# Appendix: Threshold and sheet density of a delta-doped AlGaO/Ga₂O₃ heterostructure transistor

## Model and conventions

The gate metal fills $z<0$. An $(\mathrm{Al}_x\mathrm{Ga}_{1-x})_2\mathrm{O}_3$ barrier fills $0<z<d$, and a $\mathrm{Ga}_2\mathrm{O}_3$ buffer fills $z>d$. A sheet of $N_d$ donors per area lies in the barrier at the depth $d_d$, measured from the gate. The spacer between this sheet and the heterojunction has the thickness $s=d-d_d$. Electrons collect in the buffer at the junction with the sheet density $n_s$.

The premises are as follows.

- The structure is uniform along the layers, and source and drain are at the same potential. The channel Fermi level $E_F$ is the zero of energy.
- Both oxides have the permittivity $\varepsilon$. Apart from the gate charge, the donors and the channel electrons there is no charge, and the field vanishes deep in the buffer.
- No current flows through the gate. Its Fermi level is at $-qV_G$, where $q>0$ is the elementary charge.
- At the metal, the conduction band edge of the barrier lies $q\phi_B$ above the gate Fermi level, with $\phi_B$ in volts. At $z=d$ the edge steps down by $\Delta E_c>0$ on passing from the barrier into the buffer.
- Occupations are those of the zero-temperature limit: states below $E_F$ are filled and states above it are empty.

The field $F$ is positive when it points from the gate towards the buffer. An electron has the potential energy $-q$ times the electric potential, so the band edge obeys $dE_c/dz=qF$ within each layer.

## Problem 1: Fields in the barrier

All donors are ionised. Find the field $F_1$ between gate and donor sheet, the field $F_2$ between donor sheet and channel, and the charge on the gate.

**Solution.** Apply Gauss's law to a box that reaches from the spacer to the field-free depth of the buffer. It encloses the charge $-qn_s$ per area, so $0-\varepsilon F_2=-qn_s$ and

$$F_2=\frac{q n_s}{\varepsilon}.$$

A thin box around the donor sheet encloses $+qN_d$ per area. Hence $\varepsilon F_2-\varepsilon F_1=qN_d$, which gives

$$F_1=\frac{q(n_s-N_d)}{\varepsilon}.$$

The field inside the metal is zero, so the gate carries the charge $\varepsilon F_1=-q(N_d-n_s)$ per area. The gate, donor and channel charges add up to zero. For $n_s<N_d$ the donors thus supply the charge that balances both the channel electrons and the negative gate charge.

## Problem 2: Band edge across the barrier

Find the conduction band edge at the donor sheet and on both sides of the heterojunction.

**Solution.** At the metal the edge is $E_c(0^+)=q\phi_B-qV_G$. Integration of $qF_1$ up to the sheet gives

$$E_c(d_d)=q\phi_B-qV_G+\frac{q^2(n_s-N_d)d_d}{\varepsilon}.$$

The spacer adds $qF_2s=q^2n_s(d-d_d)/\varepsilon$. In the sum the terms with $n_sd_d$ cancel:

$$E_c(d^-)=q\phi_B-qV_G+\frac{q^2}{\varepsilon}\left(n_sd-N_dd_d\right).$$

The band step then gives $E_c(d^+)=E_c(d^-)-\Delta E_c$. Each charge sheet enters with its distance from the gate as its lever arm: $d$ for the electrons and $d_d$ for the donors.

## Problem 3: Sheet density and threshold

Neglect the confinement energy and the Fermi energy of the channel electrons, so that a populated channel has $E_c(d^+)=E_F=0$. Find $n_s(V_G)$ and the threshold voltage $V_T$.

**Solution.** Setting $E_c(d^+)=0$ in the result of Problem 2 gives

$$\frac{q^2n_sd}{\varepsilon}=qV_G-q\phi_B+\Delta E_c+\frac{q^2N_dd_d}{\varepsilon}.$$

Division by $q^2d/\varepsilon$ yields

$$\boxed{\,n_s=\frac{\varepsilon\,(V_G-V_T)}{q\,d},\qquad V_T=\phi_B-\frac{\Delta E_c}{q}-\frac{qN_dd_d}{\varepsilon}\,}$$

for $V_G>V_T$. For $V_G\le V_T$ the equation has no positive solution and the channel is empty.

The gate capacitance per area is $q\,dn_s/dV_G=\varepsilon/d$. At fixed $d_d$ the barrier thickness changes this slope but leaves $V_T$ unchanged. At $V_G=0$ and $V_T<0$ the density is

$$n_s(0)=N_d\frac{d_d}{d}-\frac{\varepsilon}{qd}\left(\phi_B-\frac{\Delta E_c}{q}\right).$$

## Problem 4: A donor sheet of finite width

Replace the sheet by ionised donors with the volume density $N(z)$ inside the barrier, where $\int_0^dN\,dz=N_d$. Find the threshold, and find the effect of shifting the whole profile by $\delta$ towards the channel.

**Solution.** Gauss's law for a box from $z$ to the field-free buffer gives

$$F(z)=\frac{q}{\varepsilon}\left[n_s-\int_z^dN(z')\,dz'\right].$$

In the integral of $F$ over the barrier, the order of the two integrations can be exchanged. A donor at $z'$ contributes for all $z<z'$, hence over the length $z'$:

$$\int_0^dF\,dz=\frac{q}{\varepsilon}\left[n_sd-\int_0^dz'N(z')\,dz'\right]=\frac{q}{\varepsilon}\left[n_sd-N_d\bar z\right],$$

where $\bar z$ is the mean donor depth. The results of Problem 3 therefore hold with $d_d$ replaced by $\bar z$. A symmetric broadening about $d_d$ that stays inside the barrier leaves $V_T$ unchanged.

A shift by $\delta$ that keeps all donors in the barrier changes the threshold by $-qN_d\delta/\varepsilon$. At fixed $V_G$ above threshold it changes the density by $N_d\delta/d$.

## Problem 5: Gate range of full ionisation

The donor level lies $E_b$ below the local band edge, with $E_b<\Delta E_c$. Keep the neglect of Problem 3. Up to which gate voltage are all donors ionised, and what happens above it?

**Solution.** Going back from the junction, where $E_c(d^-)=\Delta E_c$, to the sheet gives the donor level

$$E_D=\Delta E_c-E_b-\frac{q^2n_ss}{\varepsilon}.$$

All donors are ionised as long as $E_D>0$. The level reaches $E_F$ at the density $n_i$ and the gate voltage $V_i$:

$$n_i=\frac{\varepsilon(\Delta E_c-E_b)}{q^2s},\qquad V_i=V_T+\frac{\Delta E_c-E_b}{q}\,\frac{d}{s}.$$

Just above $V_i$ the donors are partly filled, which holds their level at $E_F$. The band edge is then fixed at both ends of the spacer, so the channel density stays at $n_i$. The density $N_d^+$ of ionised donors follows from the gate side, by setting $E_c(d_d)=E_b$ in Problem 2:

$$N_d^+=n_i-\frac{\varepsilon}{qd_d}\left(V_G-\phi_B+\frac{E_b}{q}\right).$$

At $V_G=V_i$ this equals $N_d$, and it falls as $V_G$ rises. In this range, which ends when $N_d^+$ reaches zero, additional gate voltage fills donors and adds no channel electrons.

## Problem 6: Bounds with confinement and Fermi energy

Now retain $\eta=E_F-E_c(d^+)$. The electrons have the isotropic mass $m$, one valley and two spin states. They move in their own mean electrostatic potential, and their wave function vanishes at the junction. Bound $n_s$ and find the threshold.

**Solution.** With $E_c(d^+)=-\eta$, the condition of Problem 3 becomes

$$\frac{q^2n_sd}{\varepsilon}+\eta=q(V_G-V_T).$$

*Confinement.* At a distance $\zeta$ below the junction, the field is due to the electrons that lie still deeper. It is therefore at most $F_2=qn_s/\varepsilon$, and the potential energy measured from $E_c(d^+)$ lies between 0 and $qF_2\zeta$. By the variational principle, the lowest level $E_0$, measured from the same edge, is positive and at most the ground level of the triangular well $qF_2\zeta$ with a hard wall.

In the triangular well take $\zeta=\ell x$ with $\ell=(\hbar^2/2mqF_2)^{1/3}$. The Schrödinger equation becomes $-u''+xu=au$, where the energy is $a\,qF_2\ell$. The decaying solution is $\mathrm{Ai}(x-a)$, and the wall requires $\mathrm{Ai}(-a)=0$. The smallest root is $a_1=$ 2.3381.

*Filling.* Each subband holds $m/(\pi\hbar^2)$ electrons per area and energy, both spins included. The lowest subband contains no more than all $n_s$ electrons, so $\eta-E_0\le\pi\hbar^2n_s/m$. Together,

$$0<\eta\le B(n_s)=a_1\left(\frac{\hbar^2q^4n_s^2}{2m\varepsilon^2}\right)^{1/3}+\frac{\pi\hbar^2n_s}{m}\qquad(n_s>0).$$

*Density.* Since $\eta>0$, the density is below the value of Problem 3. Since $\eta\le B(n_s)$ and $B$ increases with $n_s$, the density is at least the root $n_-$ of

$$\frac{q^2n_-d}{\varepsilon}+B(n_-)=q(V_G-V_T).$$

*Threshold.* The root $n_-$ is positive for every $V_G>V_T$. The upper bound goes to zero as $V_G\to V_T$. The channel thus starts to fill at the same $V_T$ as before: the two energies lower the density above threshold but do not shift the threshold.

*Ionisation.* At fixed $V_G$, the donor level $E_c(d_d)-E_b$ from Problem 2 rises with $n_s$. Its smallest possible value is therefore the one at $n_-$, which is $\Delta E_c-E_b-B(n_-)-q^2n_-s/\varepsilon$. This value falls as $V_G$ rises. Full ionisation is consequently assured for $V_G<V_s$, where

$$\frac{q^2n_*s}{\varepsilon}+B(n_*)=\Delta E_c-E_b,\qquad V_s=V_T+\frac{qn_*d}{\varepsilon}+\frac{B(n_*)}{q}.$$

## Problem 7: A barrier with a silicon donor sheet

A barrier with $x=$ 0.18 is 25 nm thick and contains a Si sheet of 5 × 10¹² cm⁻². Find the threshold, the density at $V_G=0$ and the gate range of full ionisation, and bound the effect of the channel energies.

**Solution.** The remaining parameters are assumed and define a model of this structure:

| Assumed parameter | Value |
|---|---|
| depth $d_d$ of the Si sheet | 21 nm |
| relative permittivity $\varepsilon/\varepsilon_0$ | 10 |
| gate barrier $\phi_B$ | 1.4 V |
| band step $\Delta E_c$ | 0.4 eV |
| donor binding energy $E_b$ | 0.05 eV |
| electron mass $m$ in free-electron masses | 0.3 |

*Threshold.* The donor term is $qN_dd_d/\varepsilon=$ 1.90 V. With the barrier and the band step, Problem 3 gives

$V_T=$ −0.900 V.

The threshold is negative, so the channel is populated at zero gate voltage.

*Density at $V_G=0$.* The boxed formula gives

$n_s(0)=$ 1.99 × 10¹² cm⁻².

This is less than $N_d$. The remaining donor charge is balanced by 3.01 × 10¹² electrons per cm² on the gate.

*Placement of the sheet.* By Problem 4, a shift of the sheet by 1 nm towards the channel lowers $V_T$ by 90.5 mV. It raises the density at fixed gate voltage by 2.00 × 10¹¹ cm⁻².

*Ionisation.* Without the channel energies, Problem 5 gives $V_i=$ 1.29 V and $n_i=$ 4.84 × 10¹² cm⁻². With the bound on these energies, Problem 6 assures full ionisation up to $V_s=$ 0.400 V. This lower limit still lies above every gate voltage in the table below.

*Channel energies.* The table compares the density of the boxed formula, which is the upper bound, with the lower bound $n_-$ of Problem 6.

| $V_G$ (V) | $n_s$, boxed formula (cm⁻²) | lower bound $n_-$ (cm⁻²) |
|---|---|---|
| −0.5 | 8.84 × 10¹¹ | 7.27 × 10¹¹ |
| 0 | 1.99 × 10¹² | 1.70 × 10¹² |
| 0.25 | 2.54 × 10¹² | 2.20 × 10¹² |

At $V_G=0$ the confinement and Fermi energies therefore lower the model's density by at most 14.4 percent of the value from the boxed formula, while its threshold remains at −0.900 V.

The two bounds on the channel density start together at the threshold and move apart as the gate voltage rises. They are plotted against $V_G$ from just above $V_T$, within the range of assured full ionisation, for the barrier of 25 nm with 5 × 10¹² donors per cm² at the depth of 21 nm and the other parameters as assumed above. The density of the model with confinement and Fermi energy lies between the two curves.

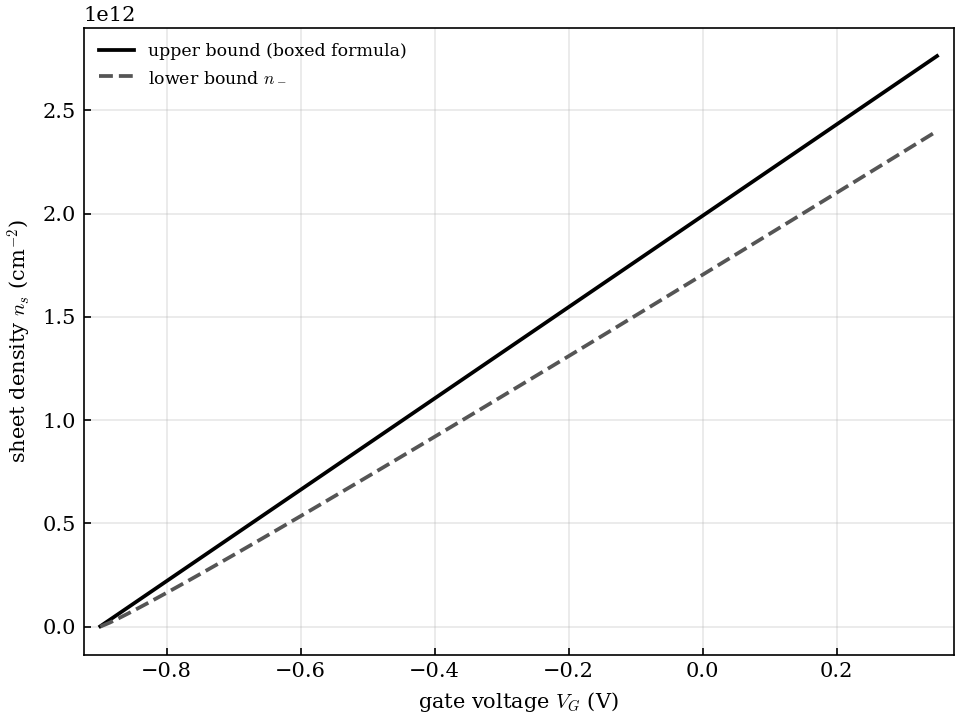

